# Saturation of soft information for exponential threshold tails

## The cell model and the lookup table

In single-level mode a 3D NAND cell stores one bit in its threshold voltage $V$. Bit 1 is the erased state with mean threshold $m_1$, bit 0 the programmed state with the higher mean $m_0$. Write

$$D=m_0-m_1>0,\qquad x=V-\frac{m_0+m_1}{2},$$

so that the erased mean lies at $x=-D/2$ and the programmed mean at $x=+D/2$. The two bits are equally likely, cells are independent, and both levels have Laplace densities with the same decay length $b$:

$$p(x|1)=\frac{1}{2b}\,e^{-|x+D/2|/b},\qquad p(x|0)=\frac{1}{2b}\,e^{-|x-D/2|/b}.\tag{1}$$

The log-likelihood ratio uses the natural logarithm and the sign convention

$$L(x)=\ln\frac{p(x|1)}{p(x|0)}.\tag{2}$$

A positive $L$ favours bit 1. Because the bits are equally likely, Bayes' theorem gives the probability of bit 0 at a known $x$ as $1/(1+e^{L})$.

An LDPC decoder receives a bin number in place of $x$. Nine read references at $x=0,\pm s,\pm 2s,\pm 3s,\pm 4s$ divide the axis into ten bins. On the lower side, bin $k$ covers $-ks<x<-(k-1)s$ for $k=1,\dots,4$, and bin 5 covers $x<-4s$. The table stores

$$L_k=\ln\frac{P(k|1)}{P(k|0)},\tag{3}$$

where $P(k|\text{bit})$ is the integral of the density over the bin. The reflection $x\to -x$ exchanges the two densities, so each upper bin carries the negative of the entry of its mirror image. Five entries therefore fix the table.

The model system has the assumed means $m_1=$ −1 V and $m_0=$ 2 V and the assumed decay length $b=$ 0.25 V. The separation is then $D=$ 3 V. The reference spacing is $s=$ 0.5 V, which makes $3s=D/2$. Bins 4 and 5 thus lie entirely below the erased mean.

The task is to find the five entries.

## A wrong attempt: Gaussian levels fitted to the core

**This attempt is wrong, and so is the table it produces.**

*Step 1.* Characterise each level by the width of its peak. The half width at half height, $w$, follows from $e^{-w/b}=1/2$:

$$w=b\ln 2.$$

Its value is 0.173 V.

*Step 2.* Represent each level by a Gaussian with the same mean and the same half width. Since $e^{-w^2/(2\sigma^2)}=1/2$,

$$\sigma^2=\frac{w^2}{2\ln 2}=\frac{b^2\ln 2}{2},\qquad p(x|1)\to\frac{e^{-(x+D/2)^2/(2\sigma^2)}}{\sigma\sqrt{2\pi}},\qquad p(x|0)\to\frac{e^{-(x-D/2)^2/(2\sigma^2)}}{\sigma\sqrt{2\pi}}.\tag{4}$$

This gives $\sigma=$ 0.147 V.

*Step 3.* Take the logarithm of the ratio. The squares of $x$ and of $D/2$ cancel, and the cross terms remain:

$$L_G(x)=\frac{(x-D/2)^2-(x+D/2)^2}{2\sigma^2}=-\frac{Dx}{\sigma^2}.\tag{5}$$

*Step 4.* Integrate over the bins. Let $S(z)=\tfrac12\,\mathrm{erfc}(z/\sqrt2)$ be the probability that a standard normal variable exceeds $z$. For a bin $-a<x<-c$ with $a>c$,

$$L_{G,k}=\ln\frac{S\!\left(\frac{c-D/2}{\sigma}\right)-S\!\left(\frac{a-D/2}{\sigma}\right)}{S\!\left(\frac{c+D/2}{\sigma}\right)-S\!\left(\frac{a+D/2}{\sigma}\right)}.\tag{6}$$

For bin 5, $a\to\infty$ and the second term in each difference vanishes.

*Wrong answer.* From bin 1 outward the entries are 29.2, 87.9, 147, 211 and 279. According to this table, a cell in bin 5 holds bit 0 with probability 7.72 × 10⁻¹²². By equation (5) the confidence also grows without bound as a cell moves farther from the midpoint.

## The symptom

A test pattern with known bits exposes the table. Suppose that 10⁹ cells were written with each bit, and that the two outer lower bins hold the following counts, made up for this model.

| Bin | Cells written as 1 | Cells written as 0 | $\ln$(ratio of counts) | Entry of the wrong table |
|---|---|---|---|---|
| 4 | 4.32 × 10⁸ | 2660 | 12.0 | 211 |
| 5 | 6.77 × 10⁷ | 416 | 12.0 | 279 |

Equal numbers of cells were written with each bit, so the ratio of counts estimates $P(k|1)/P(k|0)$. Its logarithm is a direct estimate of the table entry, with no assumption about the shape of the levels.

Two things are amiss. First, the counted entries are far smaller than those of the table. The Gaussian of equation (4) predicts 1.17 × 10⁻⁸³ programmed cells in bin 4, where 2660 were counted. Second, the counted entry hardly changes from bin 4 to bin 5, whereas the wrong table raises it by 67.9. The first discrepancy concerns the scale of the confidence. The second concerns its form: the information has stopped growing.

## The faulty line

Steps 1, 3 and 4 are correct calculations for the densities they use. The fault is equation (4) in step 2, where agreement at one distance from the mean is taken for agreement at all distances.

To see what the replacement does, let $r$ be the distance from a level's mean and divide each density by its peak value. In terms of the common half width $w$,

$$\text{Laplace: } e^{-r/b}=2^{-r/w},\qquad \text{Gaussian: } e^{-r^2/(2\sigma^2)}=2^{-(r/w)^2}.\tag{7}$$

The two expressions agree at $r=0$ and at $r=w$, the points used in the fit. Beyond $w$, the Gaussian has squared the number of halvings.

The table needs the density far from this core. A programmed cell found at the erased mean lies at $r=D$, which is 17.3 half widths from its own mean. The Laplace density has been halved that many times there. The Gaussian has been halved 300 times. The likelihood of bit 0 is the denominator in equation (2), so its spurious collapse appears as spurious certainty in favour of bit 1.

A broader Gaussian does not cure the fault. For any fixed $\sigma$, equation (5) is unbounded. Choosing $\sigma^2=2b^2$, the variance of the Laplace density, gives $L_G=-Dx/(2b^2)$. At the reference $x=-4s$ this still equals 48, against a counted entry of 12.0 in the bin beyond it.

## The mended derivation

### The ratio at a known threshold

Keep the densities of equation (1). Their prefactors are equal and cancel, leaving

$$L(x)=\frac{|x-D/2|-|x+D/2|}{b}.\tag{8}$$

The numerator is the distance to the programmed mean minus the distance to the erased mean. There are three regions.

- **Below both means,** $x\le -D/2$. Here $|x-D/2|=D/2-x$ and $|x+D/2|=-x-D/2$. Their difference is $D$.
- **Between the means,** $-D/2\le x\le D/2$. Here $|x-D/2|=D/2-x$ and $|x+D/2|=x+D/2$. Their difference is $-2x$.
- **Above both means,** $x\ge D/2$. Here $|x-D/2|=x-D/2$ and $|x+D/2|=x+D/2$. Their difference is $-D$.

Therefore

$$L(x)=\begin{cases}+D/b, & x\le -D/2,\\[2pt] -2x/b, & -D/2\le x\le D/2,\\[2pt] -D/b, & x\ge D/2.\end{cases}\tag{9}$$

The pieces join continuously at the means. Between them the ratio is linear in $V$ with slope $-2/b$. Outside them it saturates at $\pm D/b$.

The saturation has a direct reading. When a cell moves outward by $\delta$ beyond the erased mean, both distances grow by $\delta$. Both densities are multiplied by the same factor $e^{-\delta/b}$, and their ratio stays fixed. The cell becomes rarer under both hypotheses without becoming better evidence for either. For equal Gaussians the same move multiplies the ratio of densities by $e^{D\delta/\sigma^2}$, which is why equation (5) continues to grow.

The log-likelihood ratio $L$ is plotted against $x$ for the Laplace levels and for Gaussian levels of the same variance, $\sigma^2=2b^2$, with $D=$ 3 V and $b=$ 0.25 V held fixed. The Laplace ratio bends at the two means and stays at $\pm D/b=\pm$12 outside them, while the Gaussian ratio continues along its straight line.

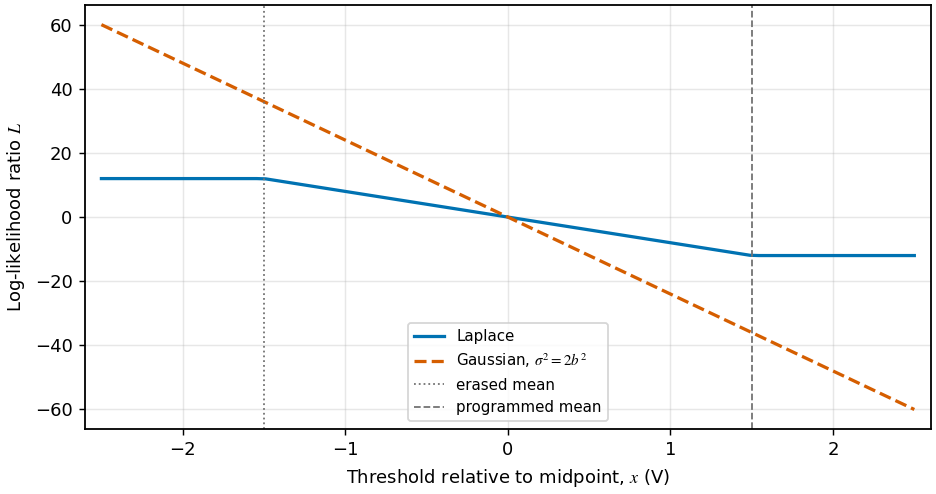

### The ratio for a bin

For a bin lying wholly below the erased mean, equation (9) gives $p(x|1)=e^{D/b}p(x|0)$ at every point. Integration preserves the constant factor, so

$$L_k=\frac{D}{b}\qquad\text{(bin below both means)}.\tag{10}$$

The position and width of the bin do not enter.

For a bin $-a<x<-c$ between the means, with $0\le c<a\le D/2$, the integrals are

$$P(k|1)=\tfrac12 e^{-D/(2b)}\left(e^{a/b}-e^{c/b}\right),\qquad P(k|0)=\tfrac12 e^{-D/(2b)}\left(e^{-c/b}-e^{-a/b}\right).$$

Factoring the second bracket as $e^{-c/b}-e^{-a/b}=e^{-(a+c)/b}\left(e^{a/b}-e^{c/b}\right)$ gives

$$L_k=\frac{a+c}{b}\qquad\text{(bin between the means)}.\tag{11}$$

The centre of the bin is at $x=-(a+c)/2$, where equation (9) gives the same value. Binning therefore leaves the pointwise ratio at the bin centre unchanged. With $a=ks$ and $c=(k-1)s$, the first three entries are $L_k=(2k-1)s/b$.

A bound also holds for bins that straddle a mean. Equation (9) implies

$$e^{-D/b}\,p(x|0)\le p(x|1)\le e^{D/b}\,p(x|0)$$

at every $x$. Integrating over any bin gives $|L_k|\le D/b$. Under the densities of equation (1), no choice of read references can produce a table entry larger in magnitude than $D/b$.

### A check on the finished table

Definition (3) can be written $P(k|1)e^{-L_k}=P(k|0)$. Summing over all ten bins gives

$$\sum_{\text{all bins}}P(k|1)\,e^{-L_k}=\sum_{\text{all bins}}P(k|0)=1.\tag{12}$$

With the Laplace probabilities and the entries from equations (10) and (11), the sum is 1. If the wrong entries are inserted with the same probabilities, the uppermost bin alone contributes 5.39 × 10¹¹⁴. Every term is positive, so the others cannot compensate.

## The size of the error in the lookup table

The two tables compare as follows for the lower bins. The upper bins have the same magnitudes and negative signs.

| Bin | Range of $x$ | Correct entry | Gaussian entry | Gaussian/correct |
|---|---|---|---|---|
| 1 | $-s$ to $0$ | 2 | 29.2 | 14.6 |
| 2 | $-2s$ to $-s$ | 6 | 87.9 | 14.6 |
| 3 | $-3s$ to $-2s$ | 10 | 147 | 14.7 |
| 4 | $-4s$ to $-3s$ | 12 | 211 | 17.6 |
| 5 | below $-4s$ | 12 | 279 | 23.2 |

All five Gaussian entries are too large. In bin 5 the excess is 267. The correct probability that a cell there holds bit 0 is 6.14 × 10⁻⁶, whereas the wrong table claims 7.72 × 10⁻¹²². The correct entries for bins 4 and 5 agree with the counts that exposed the attempt.

The error can reverse a decoding decision. Let two equally likely codewords, A and B, differ at nine positions, where A has bit 1 and B has bit 0. Suppose that one of these cells is read in lower bin 5 and the other eight in the upper mirror image of bin 1. Positions where the codewords agree contribute equal factors and cancel. For independent cells, the log-likelihood ratio of A to B is the sum of the nine entries:

$$\Lambda=L_5-8L_1.\tag{13}$$

The correct table gives $\Lambda=$ −4, so B is the more probable codeword by a factor of 54.6. The Gaussian table gives $\Lambda=$ 44.9 and selects A. One tail cell has outvoted eight cells whose combined evidence is stronger.

Multiplying the whole Gaussian table by a common positive factor does not repair this decision, because the sign of $\Lambda$ is unchanged. What matters here is the ratio of the tail entry to the innermost entry. It is 6 in the correct table and 9.53 in the Gaussian one. The remedy is to restore the form of the ratio: linear between the means and constant at $\pm D/b$ outside them. For this model the plateau is $D/b=$ 12, and both outer bins on each side carry that magnitude.